Oxide loss and adatom removal by SiO formation on a mask at 650 °C

PROBLEM

A flat SiO₂ mask of thickness h₀ = 20 nm is exposed for t_g = 600 s to a silicon-bearing gas at 650 °C, that is, at T = 923.15 K. Silicon adatoms appear on the oxide at a flux F. Each leaves either by desorption, at the rate 1/τ, or by the reaction

Si(adsorbed) + SiO₂(solid) → 2 SiO(gas),

at the rate k_r. With k_B the Boltzmann constant, the rates are taken to be

1/τ = ν_d exp[−E_d/(k_B T)],  k_r = ν_r exp[−E_r/(k_B T)].

The mask is a model system, and all numerical results belong to this model. Its assumed parameters are:

adatom flux: F = 10¹⁵ cm⁻² s⁻¹
desorption: ν_d = 10¹³ s⁻¹, E_d = 1.2 eV
reaction: ν_r = 10¹³ s⁻¹, E_r = 1.6 eV
oxide density: ρ = 2.2 g cm⁻³
adatom diffusion coefficient: D = 10⁻⁴ cm² s⁻¹
critical cluster size: i = 3 atoms

The atomic masses are given as m_Si = 28.085 amu and m_O = 15.999 amu.

(a) Find the steady adatom density and the time scale on which it is reached.
(b) Find the thinning rate of the mask, the flux of SiO and the thickness lost.
(c) Find the error of the forms valid for k_r ≪ 1/τ, and the apparent activation energy of the thinning.
(d) The loss is to be held to Δh_max = 1 nm. Find the temperature that achieves this, or else the rate at which an etchant has to remove adatoms at the original temperature.
(e) Take the nucleation rate to be proportional to the power i + 1 of the adatom density. By how much does the reaction lower it, and what would it cost in oxide to halve it by this reaction?
(f) How far from a window that absorbs adatoms is the thinning rate within a fraction δ = 0.01 of its value on a uniform mask?

SOLUTION

What the symbols count. The density n is the number of adatoms per unit area. The flux F is the number of adatoms created per unit area and time, so the probability that a gas molecule sticks and decomposes is already contained in it. The rates 1/τ and k_r are probabilities per unit time for one adatom, in s⁻¹. The second reactant is the surface on which the adatom sits; its concentration is constant and is absorbed in k_r.

What is assumed. The adatoms act independently, and the two rates depend neither on n nor on the remaining oxide thickness. The SiO leaves at once and does not return, and no other process consumes oxide. Capture of adatoms by clusters is left out of the balance. The mask is continuous, and up to part (f) it is uniform and has no windows. These premises set the range of validity of the results.

(a) The adatom density

Why the rates add. In a short time dt an adatom desorbs with probability dt/τ and reacts with probability k_r dt. The two fates exclude each other, so their probabilities add. Define the lifetime τ_e by 1/τ_e = 1/τ + k_r. The balance of arrivals and departures is then

dn/dt = F − n/τ − k_r n = F − n/τ_e.  (1)

For a constant flux switched on at t = 0 over a bare surface, the solution is

n(t) = n_s [1 − exp(−t/τ_e)],  n_s = F τ_e = F/(1/τ + k_r).  (2)

The steady density n_s is the value at which the departures equal the arrivals.

Which channel is the faster. With k_B T = 0.07955 eV,

1/τ = 10¹³ s⁻¹ × exp(−15.085) = 2.811 × 10⁶ s⁻¹,
k_r = 10¹³ s⁻¹ × exp(−20.113) = 1.841 × 10⁴ s⁻¹.

Their ratio is the pure number r = k_r τ = 0.00655, so the model lies in the regime k_r ≪ 1/τ. Equation (2) gives

n_s = (10¹⁵ cm⁻² s⁻¹)/(2.829 × 10⁶ s⁻¹) = 3.53 × 10⁸ cm⁻².

How soon the state is steady. By (2) the difference between n and n_s decays with the time constant τ_e = 3.53 × 10⁻⁷ s, which is a fraction 5.89 × 10⁻¹⁰ of the exposure. The approach is governed by the sum of the rates, so a slow reaction does not delay it.

(b) The loss of oxide

Where the branching fraction comes from. An adatom survives to the age u with probability exp(−u/τ_e), and it then reacts within du with probability k_r du. The probability that it ends as SiO is therefore

p = ∫₀^∞ k_r exp(−u/τ_e) du = k_r/(k_r + 1/τ) = r/(1 + r).  (3)

Here p = 0.00651, or one adatom in 154. The remaining fraction 1 − p desorbs.

How old an adatom is when it reacts. Dividing the integrand of (3) by p gives the distribution of ages at reaction, exp(−u/τ_e)/τ_e. Its mean is τ_e, although 1/k_r is as long as 5.43 × 10⁻⁵ s. A small k_r makes the reaction rare, while the adatoms that react live as long on average as those that desorb.

Which volume enters. One reaction event removes one SiO₂ unit. The volume Ω_ox is thus the volume per formula unit, three times the mean volume per atom:

Ω_ox = (m_Si + 2m_O)/ρ = (9.977 × 10⁻²³ g)/(2.2 g cm⁻³) = 4.54 × 10⁻²³ cm³.

If one surface site is assigned to each area Ω_ox^(2/3), the fraction of occupied sites is n_s Ω_ox^(2/3) = 4.50 × 10⁻⁷. This is below one in a million, consistent with the premise of independent adatoms.

From events to thickness. On an area A there are k_r n A dt events in the time dt, and they remove the volume Ω_ox k_r n A dt. Division by A dt gives the rate at which the thickness h falls, −dh/dt = Ω_ox k_r n. In the steady state this thinning rate is

v = Ω_ox k_r n_s = F Ω_ox k_r/(k_r + 1/τ) = F Ω_ox p.  (4)

The product F Ω_ox has the unit cm⁻² s⁻¹ × cm³ = cm s⁻¹. It is the thinning rate that would result if each adatom reacted, and since p < 1 it bounds v from above. With the data,

F Ω_ox = 4.54 × 10⁻⁸ cm s⁻¹ = 0.454 nm s⁻¹,
v = 0.454 nm s⁻¹ × 0.00651 = 0.00295 nm s⁻¹.

Where the factor 2 goes. Each event releases two molecules, so the flux of SiO is

G = 2 k_r n_s = 2pF = 1.30 × 10¹³ cm⁻² s⁻¹.

Of the two silicon atoms in this pair, one was the adatom and one belonged to the oxide, which is why (4) contains no factor 2. The silicon count closes: the gas supplies F and the oxide pF, while desorption carries away (1 − p)F and the monoxide 2pF. Both sums equal (1 + p)F.

Why the transient drops out of the total. Integrating Ω_ox k_r n(t) from (2) over the exposure gives the loss v t_g − v τ_e [1 − exp(−t_g/τ_e)]. When the supply stops, n(t_g) adatoms per unit area remain, and a fraction p of them still react if the temperature is held. They remove the further thickness Ω_ox p n(t_g) = v τ_e [1 − exp(−t_g/τ_e)], which cancels the second term. The total is

Δh = v t_g = 0.00295 nm s⁻¹ × 600 s = 1.77 nm.  (5)

The mask keeps 18.2 nm and has lost 8.85 % of its thickness.

Why the dose decides. Let F vary with time at a fixed temperature, and integrate (1) from a bare surface until the surface is bare again. The left side gives zero, so ∫n dt = τ_e ∫F dt, and

Δh = Ω_ox k_r ∫n dt = Ω_ox p ∫F dt.

The loss is proportional to the dose ∫F dt, here 6.00 × 10¹⁷ cm⁻². Halving the flux and doubling the time leaves it unchanged.

(c) The limit of slow reaction

What may be dropped. For r ≪ 1, k_r can be dropped from the denominators of (2) and (4), but it stays in the numerator of (4):

n_s ≈ F τ = 3.56 × 10⁸ cm⁻²,
v ≈ F Ω_ox k_r τ = 0.00297 nm s⁻¹.

Each of these is the full expression multiplied by 1 + r, so both are too high by 0.655 %. The reaction thus changes the adatom density by less than one percent, although it accounts for the whole loss of oxide.

What a thickness reading determines. At a known dose and a known Ω_ox, the loss fixes p and hence the product k_r τ. It does not fix the two rates separately: multiplying both k_r and 1/τ by one factor leaves v unchanged and divides n_s by that factor.

Which energy an Arrhenius plot shows. Define the apparent activation energy by E_app = k_B T² d(ln v)/dT, with F, Ω_ox and the prefactors held fixed. The ratio of the rates is

r = (ν_r/ν_d) exp[−(E_r − E_d)/(k_B T)],  (6)

so k_B T² d(ln r)/dT = E_r − E_d. Equation (3) gives d(ln p)/d(ln r) = 1/(1 + r) = 1 − p, and the chain rule yields

E_app = (1 − p)(E_r − E_d) = 0.397 eV.

This is smaller than the reaction barrier E_r = 1.6 eV, because heating shortens the stay of an adatom while it speeds up the reaction. The sign of E_app is that of E_r − E_d, so in this model the thinning becomes faster on heating.

(d) Meeting a limit on the loss

The limit as a branching fraction. The loss found in (5) exceeds Δh_max. By (4) and (5), at the same flux and duration p has to come down to

p* = Δh_max/(F Ω_ox t_g) = (1 nm)/(272 nm) = 0.00368.

By cooling. Equation (3) gives r = p*/(1 − p*), and solving (6) for the temperature gives

T* = (E_r − E_d)/{k_B ln[(ν_r/ν_d)(1 − p*)/p*]} = 829 K,

or 555 °C. Both rates fall on cooling, so the density (2) rises, to 1.99 × 10⁹ cm⁻². The oxide is saved at the price of 5.62 times as many adatoms.

By a third channel. Suppose that an etchant removes adatoms at a first-order rate k_e, does not attack the oxide, and leaves F, τ and k_r unchanged. It adds the term −k_e n to (1), so the denominators of (2), (3) and (4) become 1/τ + k_r + k_e. Setting k_r/(1/τ + k_r + k_e) = p* and using k_r = p/τ_e gives

k_e = (p/p* − 1)/τ_e = 2.18 × 10⁶ s⁻¹.

Since v = Ω_ox k_r n_s and k_r is unchanged, the thinning rate and the adatom density now fall together, each to a fraction p*/p = 0.565 of its former value.

(e) What the reaction does for selectivity

Adatom removal and oxide loss are tied together. Return to two channels at the original temperature. Without the reaction the density would be Fτ, and (2) and (3) give n_s/(Fτ) = 1 − p. Equation (4) gives v/(F Ω_ox) = p. Adding the two,

n_s/(Fτ) + v/(F Ω_ox) = 1.  (7)

The fraction by which the reaction lowers the adatom density equals the fraction of the upper bound F Ω_ox at which the mask thins.

The effect on nucleation. Write the rate of formation of stable clusters per unit area as J = C n_s^(i+1). The coefficient C is assumed to be independent of k_r, and small enough for (1) to stand. If J₀ is the rate without the reaction at the same F, τ and T, then

J/J₀ = (1 − p)^(i+1) = 0.974.

The reaction lowers the nucleation rate by 2.58 %.

The cost of a factor 2. Setting J/J₀ = 1/2 requires p = 1 − 2^(−1/(i+1)) = 0.159, for which k_r would have to be 28.9 times as large at the same τ. By (4) the mask would thin at 0.0722 nm s⁻¹ and would be consumed in

(20 nm)/(0.0722 nm s⁻¹) = 277 s,

which is shorter than the exposure. In this model the reaction cannot halve the nucleation rate and leave a mask in place to the end.

The curve of the thinning rate reaches the level that consumes the whole mask, h₀/(F Ω_ox t_g) = 0.0735, while J/J₀ is still 0.737. The figure shows v/(F Ω_ox), n_s/(Fτ) and J/J₀ against r = k_r τ at fixed F, τ and T, with i = 3 and t_g = 600 s. The first two add up to one, as (7) requires, and the vertical lines mark the model, r = 0.00655, and the value r = 0.189 that halves the nucleation rate.

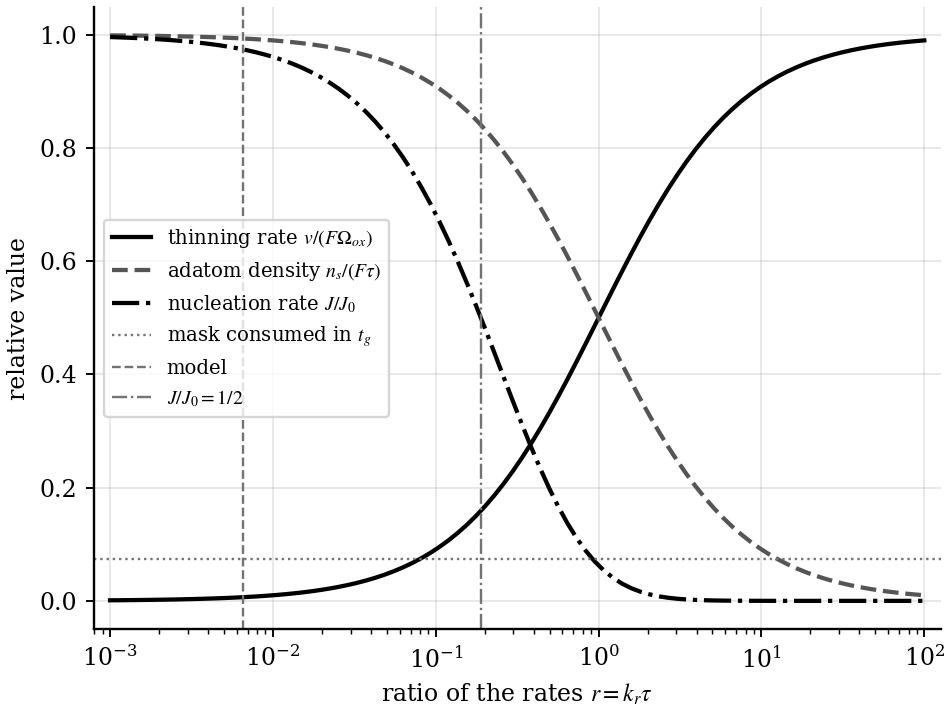

(f) The edge of a window

How far the uniform result reaches. Let the oxide occupy x > 0, with its surface still treated as flat, and let a silicon window at x < 0 absorb each adatom that reaches it, so that n = 0 at x = 0. With surface diffusion added to (1), the steady balance is

D d²n/dx² + F − n/τ_e = 0.

The solution that stays bounded at large x is

n(x) = n_s [1 − exp(−x/λ)],  λ = √(D τ_e),

with λ = √(10⁻⁴ cm² s⁻¹ × 3.53 × 10⁻⁷ s) = 59.5 nm. The local thinning rate Ω_ox k_r n(x) has the same profile, v [1 − exp(−x/λ)]. It lies within the fraction δ of v for

x ≥ λ ln(1/δ) = 274 nm.

Where the missing adatoms go. The number entering the window per unit time and unit length of edge is D dn/dx at x = 0, which equals D n_s/λ = Fλ. The window therefore collects the equivalent of the whole supply to a strip of width λ. Because ∫₀^∞ exp(−x/λ) dx = λ, the oxide spared near the edge equals the oxide that a strip of the same width would lose on the uniform mask.